## Sharp cusps in the smoothing of scallops by a conformal liner

**Premises**

- Straight via wall, uniform perpendicular to the cross-section. Circular-arc scallops of pitch $p$ and peak-to-valley depth $s\le p/2$, with the cusps pointing into the via.
- Perfectly conformal liner: it fills every point of the void within distance $h$ of the wall.
- Assumption under study: each cusp is a point, with tip radius zero.

**Result with sharp cusps**

$$R=\frac{p^2/4+s^2}{2s},\qquad D_0=\begin{cases}s, & h\le R\\ h-\sqrt{h^2-p^2/4}, & h\ge R\end{cases}$$

For $h\gg p$ the second branch tends to $p^2/(8h)$.

**Where the assumption enters**

The liner surface over a point cusp is an arc of radius $h$ about that point. For $h\ge R$, arcs from neighbouring cusps meet midway, at height $\sqrt{h^2-p^2/4}$ above the cusps. The radius of these arcs equals $h$ because the tip radius is zero.

**Dropping it**

Give each tip a radius $r<R$, tangent to valley arcs of radius $\rho$. Keep $p$ and $s$ fixed. Measure height $y$ from the tip centres, towards the open via.

1. Tangency puts the valley-arc centre a distance $\rho+r$ from both adjacent tip centres, so its height is $y_C=\sqrt{(\rho+r)^2-p^2/4}$.
2. The peak is at $y=r$ and the valley at $y=y_C-\rho$. Hence
$$s=(\rho+r)-\sqrt{(\rho+r)^2-p^2/4}\;\Rightarrow\;\rho=R-r.$$
3. For $h\le\rho$, peak and valley both rise by $h$, so the depth stays $s$. Smoothing now starts at $h=R-r$, earlier by $r$.
4. For $h\ge\rho$, the point of the liner surface midway between tips lies at or above $y_C$. Its nearest wall points are on the tips, so it is a distance $h+r$ from both tip centres. The peak is at $y=h+r$, and
$$D_r=(h+r)-\sqrt{(h+r)^2-p^2/4}.$$

Rounding therefore replaces $h$ by $h+r$ in the second branch.

**First correction**

For fixed $h>R$, expand in $r$:

$$D_r-D_0=r\,\frac{dD_0}{dh}+O(r^2),\qquad \delta D=r\,\frac{dD_0}{dh}=-\frac{r\,D_0}{\sqrt{h^2-p^2/4}}.$$

The sign is negative: at equal $p$, $s$ and $h$, rounded tips leave a shallower ripple. For $h\gg p$, $\delta D\to-p^2r/(8h^2)$.

**Size for a parylene liner**

Take $h=$ 2000 nm, $p=$ 1000 nm, $s=$ 200 nm and an assumed tip radius $r=$ 50 nm.

| Quantity | Value (nm) |
|---|---|
| Onset of smoothing, sharp: $R$ | 725 |
| Onset of smoothing, rounded: $R-r$ | 675 |
| Depth, sharp: $D_0$ | 63.5 |
| First correction: $\delta D$ | −1.64 |
| Full change: $D_r-D_0$ | −1.60 |

The first correction is −2.6 % of $D_0$. These values belong to the model with the assumed $r$. At fixed $p$ and $h$, $\delta D$ is proportional to $r$ and independent of $s$, provided $h>R$.

The remaining ripple depth is plotted against the liner thickness $h$ for sharp tips and for tips of radius $r=$ 50 nm, with $p=$ 1000 nm and $s=$ 200 nm held fixed. Both curves stay at $s$ until smoothing starts and then fall, the rounded one earlier by $r$. The gap between them is widest at $h=R$ and narrows as the liner thickens.

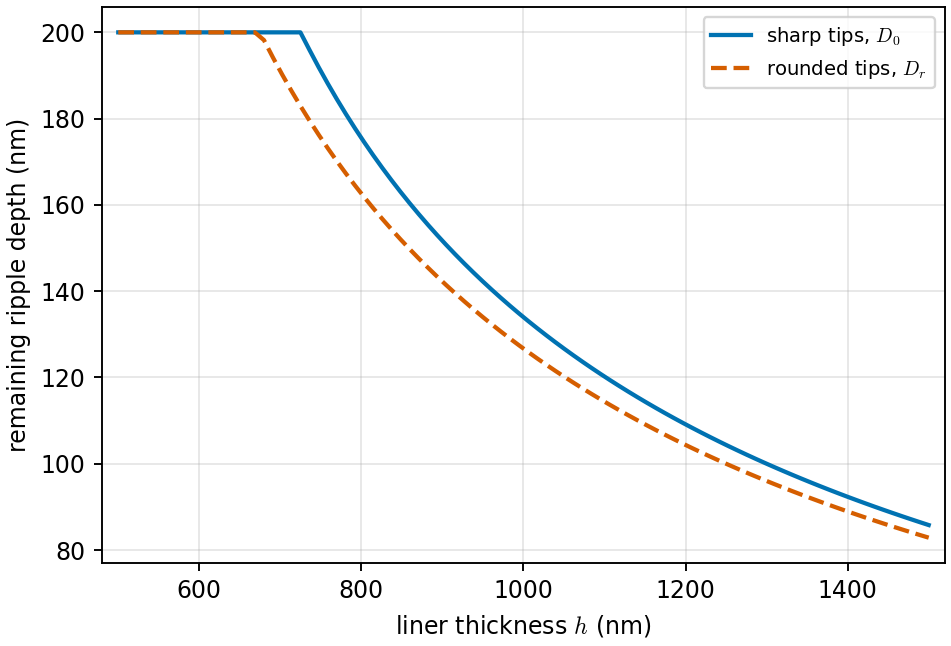

